THERMOPHOTONIC WORK BOUND: LIMITS AND SCALING

1. Bound

An LED at temperature Th and bias μL faces a colder cell at Tc and μPV across a vacuum gap d. Each μ is the elementary charge times the terminal voltage and equals the quasi-Fermi-level splitting. All transferred photons have energy E, with 0 ≤ μL < E. Each side emits with occupancy 1/(exp[(E − μ)/kT] − 1), and the coupling is equal both ways. Net flow into the cell then requires

(E − μL)/Th < (E − μPV)/Tc,
μPV < μmax = E(1 − Tc/Th) + μL Tc/Th.

Subtracting μL bounds the work per photon:

μPV − μL < (E − μL)(1 − Tc/Th).

With x = μL/E and θ = 1 − Tc/Th, the ceiling in units of E is (1 − x)θ. It falls linearly from θ at x = 0 to zero as x → 1.

With t = Th/Tc − 1, θ = t/(1 + t):
• t ≪ 1: θ ≈ t − t²
• t ≫ 1: θ ≈ 1 − 1/t
• crossover of the leading terms: t = 1

2. Self-sustaining operation

Let ηL be net transferred photons per LED electron, and ηPV collected electrons per transferred photon. Both are held fixed, and Q = ηL ηPV < 1. Per photon, the LED consumes μL/ηL and the cell returns ηPV μPV, so

net output: ηL ηPV μPV > μL
LED cooling: E − μL/ηL > 0, or ηL > μL/E.

Since μPV < E and ηPV ≤ 1, net output implies cooling.

Inserting μmax gives Q[θ + x(1 − θ)] > x, hence

x < x* = s/(1 + s), s = Qθ/(1 − Q).

• s ≪ 1: x* ≈ s − s²
• s ≫ 1: x* ≈ 1 − 1/s
• crossover: s = 1, or Q = 1/(1 + θ)

3. Flow

Let u = (E − μL)/kTh and n = 1/(eᵘ − 1).
• u ≫ 1: n ≈ e⁻ᵘ + e⁻²ᵘ
• u ≪ 1: n ≈ 1/u − 1/2
• n = 1 at u = ln 2

Setting μPV = μmax − εkTc raises the cell's exponent to u + ε. The net fraction of the LED's emission is

r = (1 − e^(−ε))/(1 − e^(−u−ε)).

• ε → 0: r ≈ (1 + n)ε[1 − (n + 1/2)ε]
• ε ≫ 1: r ≈ 1 − e^(−ε)/(1 + n)
• crossover: ε = 1/(1 + n)

The work bound is therefore approached at vanishing flow.

4. Gap

The gap adds g = Ed/ħc. Assume both sides have refractive index N, and let K = √(N² − 1). The model transmits propagating modes fully, evanescent ones by exp(−2κd) up to κ = KE/ħc, and none beyond. Relative to propagating modes alone, the mode count is

G = 1 + 2∫₀ᴷ q exp(−2gq) dq = 1 + [1 − (1 + 2gK)exp(−2gK)]/(2g²).

• gK ≪ 1: G ≈ N² − 4gK³/3
• gK ≫ 1: G ≈ 1 + 1/(2g²)
• crossover of the evanescent parts: gK = 1/√2

Net photon flow scales as G n r. At fixed efficiencies, d changes the flow but not the work bound.

The plot below shows the evanescent part of the mode count, G − 1, against the gap for assumed values E = 1.5 eV and N = 3.5. It approaches N² − 1 at narrow gaps and 1/(2g²) at wide ones. These two limits cross at d = 27.7 nm, where the full result lies below both.

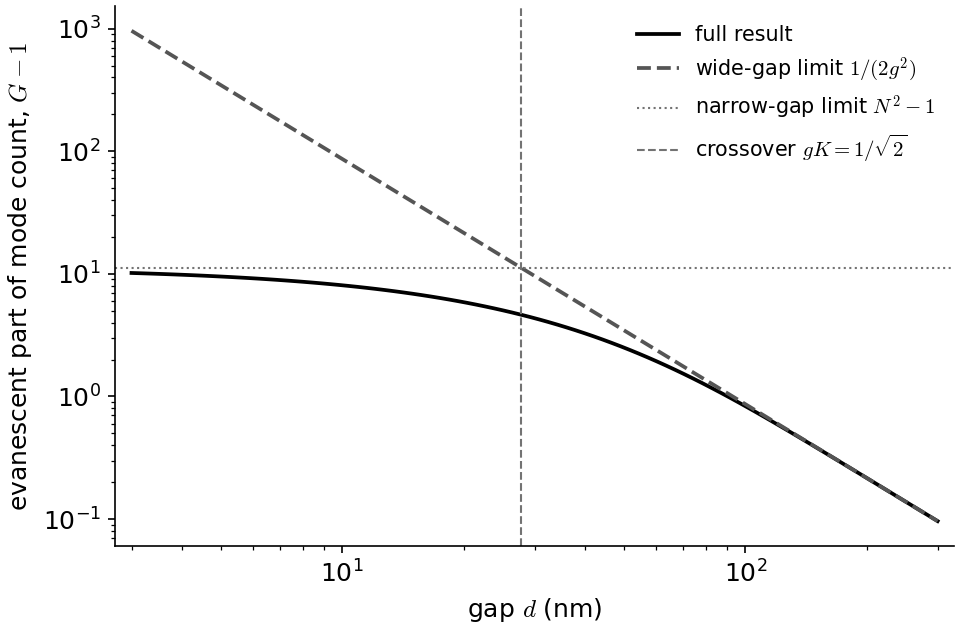

5. Model AlGaAs pair, 10 nm gap

Assumed: E = 1.5 eV, μL = 0.9 eV, Th = 600 K, Tc = 300 K, ηL = 0.95, ηPV = 0.9, N = 3.5.

• ceiling μmax: 1.20 eV
• ideal work bound: 0.300 eV per photon
• s: 2.95; largest self-sustaining μL: 1.12 eV
• net output at the ceiling: 0.133 eV per photon
• LED heat uptake: 0.553 eV per photon
• at ε = 1: r = 0.632, net output 0.109 eV per photon
• G: 9.07; crossover gap: 27.7 nm

The model pair is self-sustaining, cools its LED and lies below the crossover gap.